\section*{Maximum power of a barrier-discharge abatement cell}

\subsection*{The cell and its premises}

A barrier-discharge cell passes exhaust gas through a gap that is separated from at least one electrode by a dielectric. The power delivered to the gas is the voltage across the burning gap multiplied by the charge that crosses the gap per unit time. Both factors follow from three premises.

\begin{enumerate}
\item The cell is a plane stack of area $A$ without edge fields. Its barriers are lossless and have total thickness $\ell$ and relative permittivity $\varepsilon_r$. The gap has width $d$ and the permittivity of vacuum.
\item The source imposes a voltage $U(t)$ of frequency $f$, which rises monotonically from $-U_0$ to $+U_0$ and falls monotonically back once per period. The peak voltage $U_0$ is thus half the peak-to-peak voltage.
\item The gap does not conduct while its voltage $U_g$ is smaller in magnitude than the discharge voltage $U_b$. At $|U_g|=U_b$ it conducts over its whole area, in the direction of $U_g$, whatever current keeps $|U_g|$ from rising further. The value of $U_b$ is constant in time and the same for both polarities.
\end{enumerate}

With the equivalent barrier thickness $s=\ell/\varepsilon_r$, the barrier capacitance, the gap capacitance and their ratio are
\begin{equation}\label{eq:caps}
C_d=\frac{\varepsilon_0A}{s},\qquad C_g=\frac{\varepsilon_0A}{d},\qquad \kappa=\frac{C_g}{C_d}=\frac{s}{d}.
\end{equation}
Let $Q$ be the charge on the barrier capacitance and $I_p$ the conduction current through the gas, both counted in the direction of $U$. Kirchhoff's laws give
\begin{equation}\label{eq:circuit}
U=\frac{Q}{C_d}+U_g,\qquad \frac{dQ}{dt}=C_g\frac{dU_g}{dt}+I_p .
\end{equation}

\subsection*{Power from one cycle}

While the gap is dark, $I_p=0$ and the cell is a capacitive divider. Equation~\eqref{eq:circuit} then gives
\begin{equation}\label{eq:dark}
dU_g=\frac{dU}{1+\kappa},\qquad dQ=C_s\,dU,\qquad C_s=\frac{C_dC_g}{C_d+C_g}.
\end{equation}
While the gap burns, $U_g$ is constant and $dQ=I_p\,dt=C_d\,dU$. These relations contain the increments of $U$ but not their rate, so the energy per cycle is the same for all waveforms that satisfy the second premise.

In a periodic state the charge that crosses the gap in one direction must return in the other. The gap voltage must therefore travel from $-U_b$ to $+U_b$ in the dark, which by Eq.~\eqref{eq:dark} uses up an applied swing of $2U_{\min}$, where
\begin{equation}\label{eq:umin}
U_{\min}=(1+\kappa)U_b=U_b\,\frac{C_d+C_g}{C_d}.
\end{equation}
The available swing is $2U_0$, so the periodic power is zero for $U_0\le U_{\min}$. For $U_0>U_{\min}$ every full swing ends with the gap burning, whatever its initial voltage. The rising half cycle then starts from $U=-U_0$ and $U_g=-U_b$, and the gap reignites at the applied voltage
\begin{equation}\label{eq:u1}
U_1=-U_0+2U_{\min}.
\end{equation}
From there to the peak, the gas carries the charge
\begin{equation}\label{eq:q}
q=C_d(U_0-U_1)=2C_d(U_0-U_{\min})
\end{equation}
and receives the energy $U_bq$. The falling half cycle delivers the same energy. The mean power $P=2fU_bq$ is Manley's formula,
\begin{equation}\label{eq:manley}
P=4fC_dU_b\left[U_0-U_b\,\frac{C_d+C_g}{C_d}\right],\qquad U_0\ge U_{\min}.
\end{equation}

The same power can be counted at the terminals. In the plane of $Q$ and $U$ the cycle is a parallelogram with slopes $dQ/dU=C_s$ and $C_d$, and its area is the energy per cycle:
\begin{equation}\label{eq:loop}
P=2f\left[\int_{-U_0}^{U_1}C_sU\,dU+\int_{U_1}^{U_0}C_dU\,dU\right]
=\frac{fC_d^2}{C_d+C_g}\left(U_0^2-U_1^2\right).
\end{equation}
The last step uses $C_d-C_s=C_d^2/(C_d+C_g)$, and inserting Eq.~\eqref{eq:u1} recovers Eq.~\eqref{eq:manley}. In Eq.~\eqref{eq:loop} the discharge voltage enters through $U_1$ alone. At fixed $f$, $U_0$ and capacitances, the power is therefore greatest when $U_1=0$, that is, when the gap reignites as the applied voltage passes through zero. The optimum discharge voltage and the maximum power are
\begin{equation}\label{eq:pmax}
U_b^*=\frac{C_dU_0}{2(C_d+C_g)},\qquad P_{\max}=\frac{fC_d^2U_0^2}{C_d+C_g}.
\end{equation}

\subsection*{Dimensional analysis}

The six quantities $P$, $f$, $C_d$, $C_g$, $U_b$ and $U_0$ are built from three independent dimensions: time, capacitance and voltage. By Buckingham's theorem they form three dimensionless groups, and the power must have the form
\begin{equation}\label{eq:groups}
\frac{P}{fC_dU_0^2}=G\!\left(\frac{U_b}{U_0},\kappa\right).
\end{equation}
Three scaling laws follow without knowledge of $G$. The power is proportional to $f$, because the premises contain no time other than the period; the model therefore has no crossover in frequency. The power is proportional to $A$, because the area cancels from both arguments of $G$. Finally, multiplying both voltages by a common factor multiplies the power by the square of that factor.

Equation~\eqref{eq:manley} supplies the function, $G(b,\kappa)=4b\,[1-(1+\kappa)b]$ with $b=U_b/U_0$. Its two arguments merge into one when the power is measured in units of $P_{\max}$:
\begin{equation}\label{eq:master}
\frac{P}{P_{\max}}=4u(1-u),\qquad u=\frac{U_{\min}}{U_0}=\frac{(1+\kappa)U_b}{U_0}.
\end{equation}
The loading parameter $u$ is the fraction of the applied swing spent in recharging the dark gap. A discharge exists for $0<u<1$, and all cells that obey the premises lie on this one parabola.

\subsection*{Small and large discharge voltage}

Hold the cell and the drive fixed, so that $u$ is proportional to $U_b$. The transferred charge is $q=2C_dU_0(1-u)$. For $u\ll1$ it approaches $2C_dU_0$, the charge that the barrier would pass with the gap short-circuited, and
\begin{equation}\label{eq:smallu}
P=4fC_dU_0U_b\,(1-u).
\end{equation}
This is the voltage-limited regime: the barrier fixes the charge, and the power grows in proportion to $U_b$. The relative correction is $-u$, with no higher terms.

At the other end let $\delta=1-u$ be the margin above threshold. Then
\begin{equation}\label{eq:largeu}
P=4P_{\max}\,\delta\,(1-\delta).
\end{equation}
For $\delta\ll1$ the cell is charge-limited. The gap voltage is near the largest value the divider can supply, and the power vanishes linearly with the transferred charge. The relative correction is $-\delta$.

The two asymptotes, $4P_{\max}u$ and $4P_{\max}\delta$, cross at $u=1/2$, where each is twice the true power. The crossover thus coincides with the maximum, at which $q$ is half its short-circuit value. Around it,
\begin{equation}\label{eq:plateau}
1-\frac{P}{P_{\max}}=(2u-1)^2 .
\end{equation}
The power stays above nine tenths of its maximum for $u$ between 0.342 and 0.658, a range of a factor 1.92 in discharge voltage.

The response to a small change of the gas is measured by the logarithmic sensitivity
\begin{equation}\label{eq:sb}
S_b=\frac{\partial\ln P}{\partial\ln U_b}=\frac{1-2u}{1-u}.
\end{equation}
It equals $1-u+O(u^2)$ for small $u$, passes through zero at the maximum, and equals $2-1/\delta$ in terms of the margin. Beyond $u=2/3$ it is below $-1$, so a small relative rise of $U_b$ causes a larger relative loss of power.

The regimes also differ in how long the gap burns. For a sinusoidal drive $U=-U_0\cos\varphi$ with $\varphi=2\pi ft$, Eq.~\eqref{eq:u1} places reignition at $\cos\varphi_1=1-2u$, or $\sin(\varphi_1/2)=\sqrt u$. The burning fraction of the period is
\begin{equation}\label{eq:duty}
D=1-\frac{\varphi_1}{\pi}=1-\frac{2}{\pi}\arcsin\sqrt u=\frac{2}{\pi}\arcsin\sqrt\delta .
\end{equation}
The series $\arcsin z=z+z^3/6+\dots$ gives $D\simeq1-(2/\pi)\sqrt u\,(1+u/6)$ for small $u$ and $D\simeq(2/\pi)\sqrt\delta\,(1+\delta/6)$ near threshold. At maximum power the gap burns for half the period.

\subsection*{Small and large peak voltage}

With the gas and the cell fixed, Eq.~\eqref{eq:manley} is a straight line in $U_0$ that starts at $U_{\min}$ with slope $4fC_dU_b$. Its logarithmic slope is
\begin{equation}\label{eq:s0}
S_0=\frac{\partial\ln P}{\partial\ln U_0}=\frac{1}{1-u}.
\end{equation}
Near threshold $S_0=1/\delta$, so small relative errors in the drive are amplified by the inverse margin. Far above threshold $S_0=1+u+O(u^2)$, and the power becomes proportional to $U_0$. The sum $S_0+S_b$ equals 2 for every $u$, as the dimensional analysis requires.

The quadratic dependence of $P_{\max}$ on $U_0$ belongs to a different operation, in which $U_b$ is readjusted at each voltage. Equation~\eqref{eq:plateau} can be written as
\begin{equation}\label{eq:envelope}
P_{\max}-P=\frac{fC_d}{1+\kappa}\,(U_0-2U_{\min})^2 .
\end{equation}
The parabola $P_{\max}(U_0)$ is therefore the envelope of the straight lines belonging to different gases. Each line touches it at $U_0=2U_{\min}$, where $S_0=2$; this is the crossover between the threshold regime and the proportional regime. Doubling the peak voltage from that point triples the power if the gas is unchanged, and quadruples it if $U_b$ is doubled too.

\subsection*{Thin and thick barriers}

The maximum power depends on the capacitance ratio through $P_{\max}=fC_dU_0^2/(1+\kappa)$. Expanding the denominator as a geometric series gives
\begin{equation}\label{eq:thin}
P_{\max}=\frac{f\varepsilon_0AU_0^2}{s}\left[1-\kappa+O(\kappa^2)\right],\qquad \kappa\ll1,
\end{equation}
and
\begin{equation}\label{eq:thick}
P_{\max}=\frac{f\varepsilon_0AU_0^2\,d}{s^2}\left[1-\frac1\kappa+O(\kappa^{-2})\right],\qquad \kappa\gg1 .
\end{equation}
With a thin barrier, nearly the whole applied swing appears across the dark gap. To leading order the optimum is $U_b^*=U_0/2$, and the maximum power is independent of the gap width and inversely proportional to the barrier thickness. With a thick barrier the divider passes a fraction of about $1/\kappa$, the optimum falls to $U_0/(2\kappa)$, and the maximum power decreases as the inverse square of the thickness. The asymptotes cross at $\kappa=1$, that is, at $\ell=\varepsilon_rd$, where each is twice the true value.

If the barrier is thickened at fixed gas and gap, $U_b$ no longer follows its optimum. For $U_0>U_b$, Eq.~\eqref{eq:manley} becomes
\begin{equation}\label{eq:barrier}
P=4fC_gU_b^2\left(\frac{\kappa_e}{\kappa}-1\right),\qquad \kappa_e=\frac{U_0}{U_b}-1 .
\end{equation}
For $\kappa\ll\kappa_e$ the power is proportional to $1/\ell$, with relative correction $-\kappa/\kappa_e$. It vanishes at the thickness $\ell_e=\varepsilon_rd\,\kappa_e$; with $\zeta=1-\ell/\ell_e$, the bracket near that point is $\zeta+\zeta^2+\dots$. The logarithmic slope $\partial\ln P/\partial\ln\ell=-1/\zeta$ passes through $-2$ at $\ell_e/2$, which we take as the crossover. A burning cell can be on the thick-barrier side, $\kappa>1$, provided that $U_0>2U_b$.

\subsection*{Narrow and wide gaps}

Changing the gap width changes $C_g$ and $U_b$ together. Add the premise that the discharge burns at a field $E_b$ independent of the width, so that $U_b=E_bd$ and $U_{\min}=E_b(d+s)$. Then
\begin{equation}\label{eq:gap}
P=4fC_dE_b^2\,d\,(d_e-d),\qquad d_e=\frac{U_0}{E_b}-s .
\end{equation}
A discharge is possible when $\gamma=E_bs/U_0$ is below one. For a narrow gap the power is proportional to $d$, with relative correction $-d/d_e$. Near the extinction width $d_e$ it is proportional to $d_e-d$, with relative correction $-(d_e-d)/d_e$. The crossover and maximum lie at
\begin{equation}\label{eq:gapopt}
d^*=\frac{d_e}{2},\qquad P(d^*)=fC_dU_0^2\,(1-\gamma)^2 .
\end{equation}
For small $\gamma$ this power is $fC_dU_0^2$ with leading relative correction $-2\gamma$, and it vanishes quadratically as $\gamma$ approaches one. The power per unit gas volume, $P/(Ad)$, falls linearly with $d$ and at $d^*$ has half its narrow-gap value.

The best gap does not satisfy $u=1/2$, because widening the gap also lowers $C_g$ and so raises $P_{\max}$. Substitution gives $u=(1+\gamma)/2$ at $d^*$. By Eq.~\eqref{eq:plateau}, the cell then runs at the fraction $1-\gamma^2$ of the $P_{\max}$ that belongs to its own capacitances.

\subsection*{Attachment and composition}

The feed is represented by a model gas: a carrier with a mole fraction $x$ of an electron-attaching additive that stands for SF$_6$. The gas is ideal, with number density $N=p/(k_BT)$, and its temperature and composition are taken as uniform and equal to those of the feed. In terms of the reduced field $\theta=E/N$, we assume the ionization and attachment coefficients per unit length
\begin{equation}\label{eq:coeff}
\alpha=aN(\theta-\theta_0)\quad(\theta\ge\theta_0),\qquad \eta=\sigma_axN,
\end{equation}
with constants $a$, $\theta_0$ and $\sigma_a$. We further assume that the gap burns at the field where ionization balances attachment. Setting $\alpha=\eta$ gives
\begin{equation}\label{eq:ub}
U_b=Nd\,\theta_0\left(1+\frac{x}{x_c}\right),\qquad x_c=\frac{\theta_0}{\sigma_a/a}.
\end{equation}
For $x\ll x_c$ the carrier sets the discharge voltage, with relative correction $x/x_c$. For $x\gg x_c$, a regime that exists if $x_c\ll1$, attachment sets it, with relative correction $x_c/x$. The two contributions are equal at $x_c$.

Let $u_0<1$ be the loading parameter of the pure carrier and $y=x/x_c$, so that $u=u_0(1+y)$. Equation~\eqref{eq:master} becomes
\begin{equation}\label{eq:px}
\frac{P(x)}{P(0)}=1+\frac{1-2u_0}{1-u_0}\,y-\frac{u_0}{1-u_0}\,y^2 .
\end{equation}
A trace of additive raises the power if $u_0<1/2$ and lowers it if $u_0>1/2$. The maximum and the extinction point lie at
\begin{equation}\label{eq:xopt}
x^*=x_c\left(\frac{1}{2u_0}-1\right),\qquad x_e=x_c\left(\frac{1}{u_0}-1\right)=2x^*+x_c .
\end{equation}
Write $U_{\min}(x)$ for the threshold at composition $x$. The maximum falls within $0\le x\le1$ when $2U_{\min}(0)\le U_0\le2U_{\min}(1)$, and the cell burns at every composition when $U_0>U_{\min}(1)$.

At fixed composition and temperature, $u$ is proportional to pressure, so Eqs.~\eqref{eq:smallu} and \eqref{eq:largeu} also describe the model's low- and high-pressure regimes. A cell with loading $u$ at pressure $p$ reaches its maximum at $p/(2u)$ and goes out at $p/u$.

For a volume flow $\Phi$ at cell conditions, the energy supplied per additive molecule in the feed is
\begin{equation}\label{eq:dose}
w=\frac{P}{xN\Phi}=\frac{P(0)}{x_cN\Phi}\left[\frac1y+\frac{1-2u_0}{1-u_0}-\frac{u_0}{1-u_0}\,y\right].
\end{equation}
The derivative of the bracket with respect to $y$ is $-1/y^2-u_0/(1-u_0)$, which is negative. The energy per molecule therefore falls over the whole burning range, including the part where the power rises. The composition $x^*$ of maximum power is not a maximum of $w(x)$.

\subsection*{Numbers for a model alumina cell treating SF$_6$}

Take an area of 500 cm$^2$, a barrier thickness of 1 mm and a gap of 1 mm. The model alumina has an assumed relative permittivity of 9. The drive has a peak voltage of 8 kV at 1 kHz, and the gas flows at 100 cm$^3$/s, 100 kPa and 300 K. For the model gas we assume $\theta_0$ = 100 Td and $\sigma_a/a$ = 250 Td, where $1\,\mathrm{Td}=10^{-21}\,\mathrm{V\,m^2}$. All results below are those of this model.

The capacitances are $C_d$ = 3.98 nF and $C_g$ = 0.443 nF, so $\kappa$ = 0.111. The cell is on the thin-barrier side, since $\kappa=1$ would need a barrier of 9 mm. Equation~\eqref{eq:pmax} gives
\begin{equation}\label{eq:numbers}
U_b^*=3.60\ \mathrm{kV},\qquad P_{\max}=230\ \mathrm{W}.
\end{equation}
The leading term of Eq.~\eqref{eq:thin} is 255 W, and its first correction brings it to 227 W.

The pure carrier has $u_0$ = 0.335, below one half, so the additive at first raises the power. The maximum is reached at $x^*$ = 19.6\,\%, before the crossover of the discharge voltage at $x_c$ = 40\,\%. The discharge goes out at $x_e$ = 79.3\,\%. The table follows the cell through this range.

\begin{center}
\begin{tabular}{rrrrrr}
\hline
$x$ (\%) & $U_b$ (kV) & $u$ & $P$ (W) & $S_b$ & $w$ (eV)\\
\hline
0 & 2.41 & 0.335 & 205 & 0.50 & --\\
1.0 & 2.47 & 0.344 & 207 & 0.48 & 53.5\\
10.0 & 3.02 & 0.419 & 224 & 0.28 & 5.78\\
19.6 & 3.60 & 0.500 & 230 & 0 & 3.02\\
50.0 & 5.43 & 0.754 & 170 & -2.07 & 0.879\\
70.0 & 6.64 & 0.922 & 65.9 & -10.84 & 0.243\\
\hline
\end{tabular}
\end{center}

Between the pure carrier and the maximum, the discharge voltage rises by 49.1\,\% and the power by 12.2\,\%. In the last row the cell is charge-limited: the sensitivity to the drive is $S_0$ = 12.8, and with a sinusoidal drive the gap burns for 18.0\,\% of the period. Burning at every composition requires a peak voltage above 9.39 kV. Between 2.68 kV and 5.37 kV the carrier burns, but any addition lowers the power.

The power follows a parabolic arc in the mole fraction $x$, and its maximum and extinction point move to richer feeds as the peak voltage rises; the figure shows this for the model cell at 1 kHz, 100 kPa and 300 K. At $U_0=\tfrac32U_{\min}(0)$ = 4.02 kV the power only falls, and at $2U_{\min}(0)$ = 5.37 kV the maximum lies at the pure carrier. At 8 kV the power first climbs to 230 W at $x^*$ and then vanishes at $x_e$, while at $U_{\min}(1)$ = 9.39 kV the discharge goes out only in the pure additive.

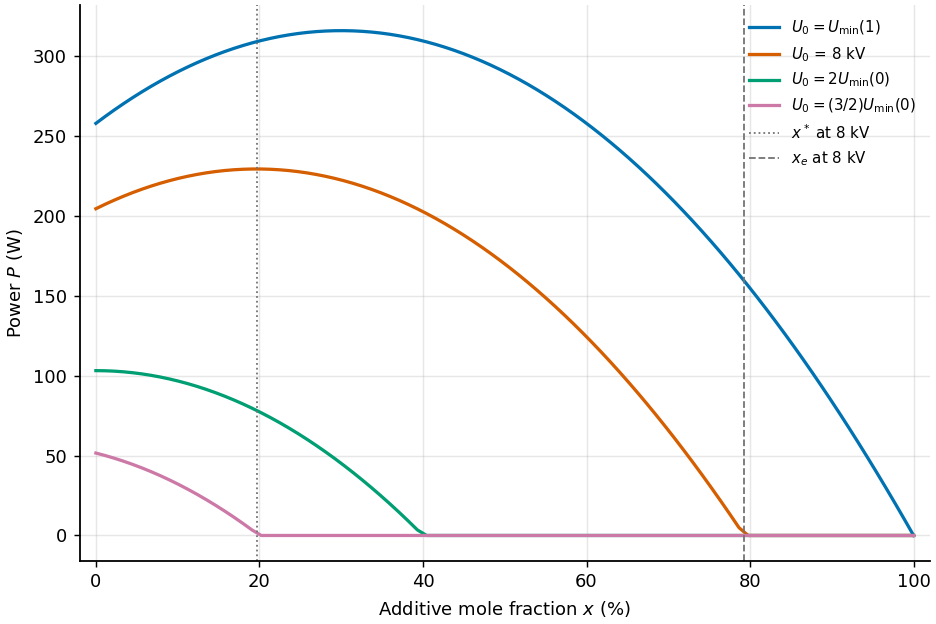

Now take the feed with $x$ = 1\,\% as the operating point. The linear term of Eq.~\eqref{eq:px} predicts a power 1.24\,\% above that of the carrier, and the quadratic term reduces this to 1.21\,\%. Varying one parameter at a time from this point gives the following crossovers and limits.

\begin{center}
\begin{tabular}{lrrr}
\hline
Parameter & Operating point & Crossover & Extinction\\
\hline
Peak voltage (kV) & 8 & 5.50 & 2.75\\
Pressure (kPa) & 100 & 145 & 291\\
Gap width (mm) & 1 & 1.56 & 3.12\\
Barrier thickness (mm) & 1 & 10.0 & 20.1\\
\hline
\end{tabular}
\end{center}

Here $\gamma$ = 0.0344, and opening the gap to $d^*$ gives 238 W. This exceeds the maximum in Eq.~\eqref{eq:numbers} because the wider gap has the smaller capacitance. It lies 0.118\,\% below the $P_{\max}$ of the widened cell.

\subsection*{Centring a range of feeds on the maximum}

Suppose the feed varies between $x=0$ and $x=x_h$. By Eq.~\eqref{eq:plateau}, the largest relative shortfall from $P_{\max}$ occurs at an end of this range. Raising $U_0$ increases $1-2u$ at the lean end and decreases $2u-1$ at the rich end, so the largest shortfall is least when the two are equal. The two loading parameters then sum to one, which gives
\begin{equation}\label{eq:centre}
U_0=U_{\min}(0)+U_{\min}(x_h),\qquad 1-\frac{P}{P_{\max}}\le\left(\frac{x_h}{2x_c+x_h}\right)^2 .
\end{equation}
For $x_h$ = 10\,\% the centred peak voltage is 6.04 kV. The power then stays within 1.23\,\% of a maximum of 131 W, whereas at 8 kV it rises by 9.23\,\% across the same range. Since $u$ is independent of frequency, the level can be restored without moving the operating point: at 1.76 kHz the centred cell again has a maximum power of 230 W.